# How the best dummy-word-line setting responds to changes at a string edge

## The question

A planar charge-trap string has 32 cells in series and one dummy cell between them and the source select transistor. The select transistor is off, and the channel under the cells has been raised to a high potential. The dummy word line divides the potential difference $V$ between these two regions into two steps.

The dummy word line is first set so that the largest lateral field is as small as possible. Then one condition is changed:

1. The pass voltage on the cells rises by 1 V.
2. The dummy gate is made twice as long.
3. The electrostatic length of the channel is halved.
4. Electrons trapped in the dummy cell raise its flat-band voltage by 0.5 V.
5. The number of cells is doubled.

For each change, does the largest field rise or fall, and by how much?

## Model and conventions

The coordinate $x$ runs from the source side into the string. The dummy gate covers $0<x<L$. The channel is depleted, so it contains no mobile charge, and its potential $\phi(x)$ obeys

$$
l^2\frac{d^2\phi}{dx^2}=\phi-\phi_g(x),\qquad
\phi_g=V_G-V_{FB}-\frac{qN_A l^2}{\varepsilon_s}.
$$

Here $l$ is the electrostatic length, $V_G$ the local gate voltage, $V_{FB}$ the local flat-band voltage, $q$ the elementary charge, $N_A$ the acceptor density and $\varepsilon_s$ the permittivity of the semiconductor. The quantity $\phi_g$ is the potential that the channel would take under a very long gate. At fixed $V_{FB}$, $N_A$ and $l$ it follows the gate voltage volt for volt.

The potential $\phi_g$ is constant in each region and jumps abruptly at the boundaries:

- $\phi_g=0$ under the select gate, $x<0$;
- $\phi_g=u$ under the dummy gate, $0<x<L$;
- $\phi_g=V$ under the cells, $x>L$.

The two outer regions are taken as endless until change 5 examines that premise for the string. "Field" means the magnitude of $d\phi/dx$.

The model string has these assumed parameters: $V=$ 6 V, $L=$ 40 nm and $l=$ 20 nm.

## The result to reason from

A single step of height $s$ in $\phi_g$ at $x_0$ produces the slope

$$
\frac{d\phi}{dx}=\frac{s}{2l}\,e^{-|x-x_0|/l}.
$$

The equation is linear, so the steps $u$ at $x=0$ and $V-u$ at $x=L$ add. With $k=e^{-L/l}$, the slopes at the two edges are

$$
F_0=\frac{u+(V-u)k}{2l},\qquad F_L=\frac{uk+(V-u)}{2l}.
$$

For $0\le u\le V$ the slope is a sum of non-negative exponentials. Between the edges it is convex, and outside them it decays, so its largest value lies at an edge.

The mean of the two edge slopes does not depend on $u$:

$$
\frac{F_0+F_L}{2}=\frac{V(1+k)}{4l}.
$$

The larger of two numbers cannot be below their mean, and it equals the mean when the two are equal. This happens at $u=V/2$. The optimum and its field are therefore

$$
u^*=\frac V2,\qquad F^*=\frac{V\left(1+e^{-L/l}\right)}{4l}.
$$

If the dummy potential misses the halfway value by $\delta=u-V/2$, one edge gains what the other loses. For $0\le u\le V$,

$$
F_{\max}=F^*+\frac{|\delta|\,(1-k)}{2l}.
$$

The minimum is a kink, so a small error in the dummy potential costs field in first order.

For the model string, $u^*=$ 3 V and $F^*=$ 8.52 × 10⁵ V/cm. This is the reference for all five changes.

## Change 1: higher pass voltage

**Reasoning.** The potential $\phi_g$ under the cells follows the pass voltage, so $V$ grows by $\Delta V=$ 1 V. The field must rise. How much it rises depends on what the dummy word line does.

If the dummy stays where it was, the source-side step keeps its height and the whole increase lands on the string-side step. If the dummy is retuned, its potential rises by $\Delta V/2$ and the two steps share the increase. Retuning should therefore reduce the penalty without removing it.

**Calculation.** With the dummy retuned, the field is proportional to $V$:

$$
\Delta F_{\text{retuned}}=\frac{\Delta V(1+k)}{4l}.
$$

With the dummy left alone, the larger field is at $x=L$, and

$$
\Delta F_{\text{fixed}}=\frac{\Delta V}{2l}.
$$

The field rises by 16.7 % with retuning and by 29.4 % without it. The ratio of the two increases is $2/(1+k)=$ 1.76.

## Change 2: dummy gate twice as long

**Reasoning.** Each edge carries the field of its own step plus the tail of the other step. A longer dummy separates the steps and weakens the tail, so the field falls. The field of the edge's own step remains, which sets a floor of $V/(4l)$. The optimum stays at $V/2$, because that value does not contain $L$.

**Calculation.** Doubling $L$ replaces $k$ by $k^2$:

$$
\frac{F^*_{\text{new}}}{F^*}=\frac{1+k^2}{1+k}.
$$

The field falls by 10.3 %. An endless dummy would lower it by the fraction $k/(1+k)$, which is 11.9 %. Doubling the length thus obtains the share $(k-k^2)/k=1-k$ of the possible reduction, here 86.5 %. Further length can recover no more than the remaining share $k$.

## Change 3: electrostatic length halved

**Reasoning.** Two effects oppose each other. Each step is now confined to half the distance, so the prefactor $1/(4l)$ doubles. The tail from the other edge also decays faster, which lowers the bracket $1+e^{-L/l}$.

The bracket lies between 1 and 2 before and after the change, so it shrinks by less than a factor of two. The prefactor wins: the field rises, but it does not double.

**Calculation.** With $V$ and $L$ held fixed,

$$
\frac{F^*_{\text{new}}}{F^*}=\frac{2(1+k^2)}{1+k}.
$$

For the model string this ratio is 1.79. The optimum channel potential is again $V/2$. The gate voltages must be adjusted to hold the three values of $\phi_g$, since the doping term in $\phi_g$ contains $l^2$.

## Change 4: electrons trapped in the dummy cell

**Reasoning.** Let the trapped charge be uniform along the dummy gate. At fixed word-line voltage, a flat-band shift of $+\Delta V_{FB}$ lowers $u$ by the same amount. The source-side step shrinks and the string-side step grows, so the field at the string side becomes the largest.

A loss of electrons with the opposite shift would raise $u$ and move the largest field to the source side. Both signs of shift increase the largest field, because the starting point was the minimum.

**Calculation.** Here $|\delta|=\Delta V_{FB}=$ 0.5 V, and

$$
\Delta F=\frac{\Delta V_{FB}(1-k)}{2l}.
$$

The largest field rises by 12.7 %. Raising the dummy word-line voltage by $\Delta V_{FB}$ restores $u=V/2$ and removes the whole increase.

## Change 5: twice as many cells

**Reasoning.** The result contains $V$, $L$ and $l$, but no number of cells. With the voltages held fixed, it predicts no change. The premise behind this prediction is an endless string region, and the step formula can test it.

**Calculation.** Let the far end of the string be an abrupt drop from $V$ back to zero, and let each cell occupy the assumed length $L$. For $N$ cells, the drop lies a distance $NL$ from the string-side edge of the dummy. It lowers the slope there by

$$
\frac{V}{2l}\,e^{-NL/l},
$$

and it lowers the slope at the source-side edge by less. Relative to $F^*$, this is $2e^{-NL/l}/(1+k)=$ 2.83 × 10⁻²⁸ for $N=$ 32. Doubling $N$ removes part of this reduction, so each edge field rises by less than that fraction.

## The responses side by side

| Condition | Largest field (V/cm) | Ratio to reference |
|---|---:|---:|
| Reference, dummy at $V/2$ | 8.52 × 10⁵ | 1 |
| Pass voltage up, dummy retuned | 9.93 × 10⁵ | 1.17 |
| Pass voltage up, dummy unchanged | 1.10 × 10⁶ | 1.29 |
| Dummy length doubled | 7.64 × 10⁵ | 0.897 |
| Electrostatic length halved | 1.53 × 10⁶ | 1.79 |
| Dummy flat-band voltage up | 9.60 × 10⁵ | 1.13 |

The responses follow from two questions. Does the change alter the balance between the two steps? If so, the dummy word line can restore the balance. Does it alter $V$, $L$ or $l$? Then the minimum itself moves, and retuning the dummy can reach the new minimum but cannot go below it.

Retuning the dummy moves the string along one curve of largest field against dummy potential $u$, whereas a change in $V$, $L$ or $l$ replaces the curve; the reference has $V=$ 6 V, $L=$ 40 nm and $l=$ 20 nm, and each other curve changes only one of these. Doubling $L$ lowers the kink and halving $l$ raises it, both at the same $u$, while the higher pass voltage moves it up and to $u=$ 3.5 V. Trapped electrons leave the reference curve in place and shift $u$ to the left of its kink, where the field is higher.

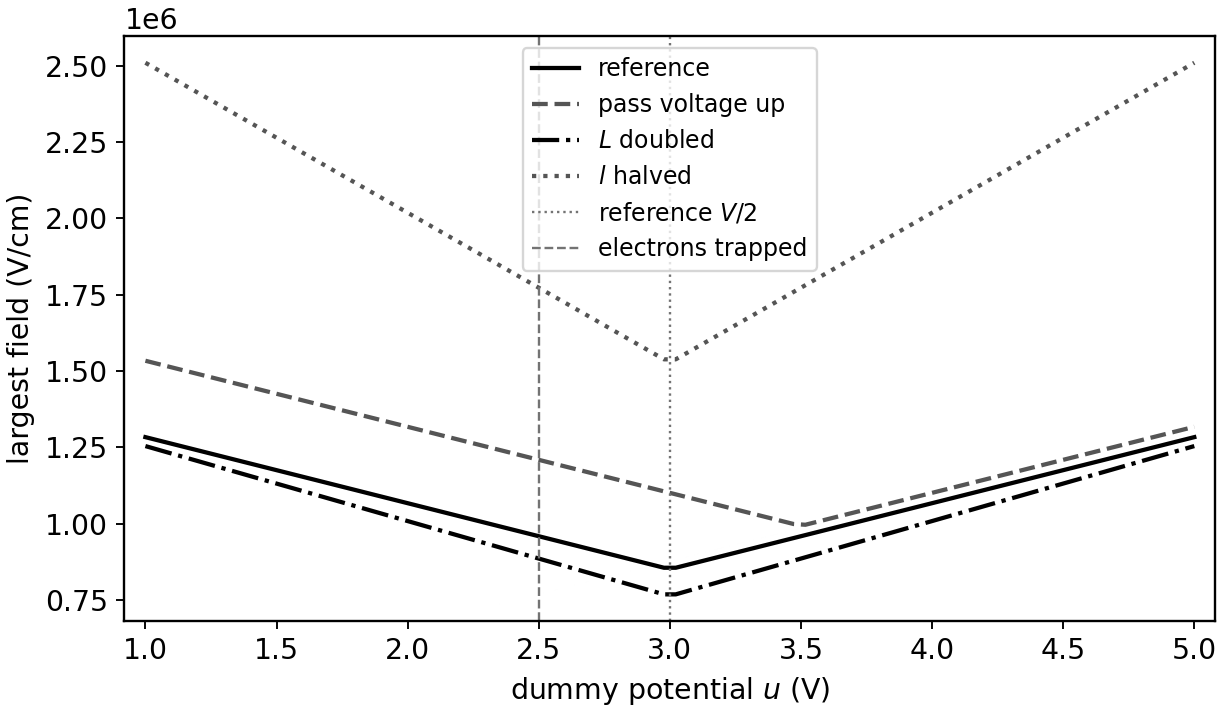

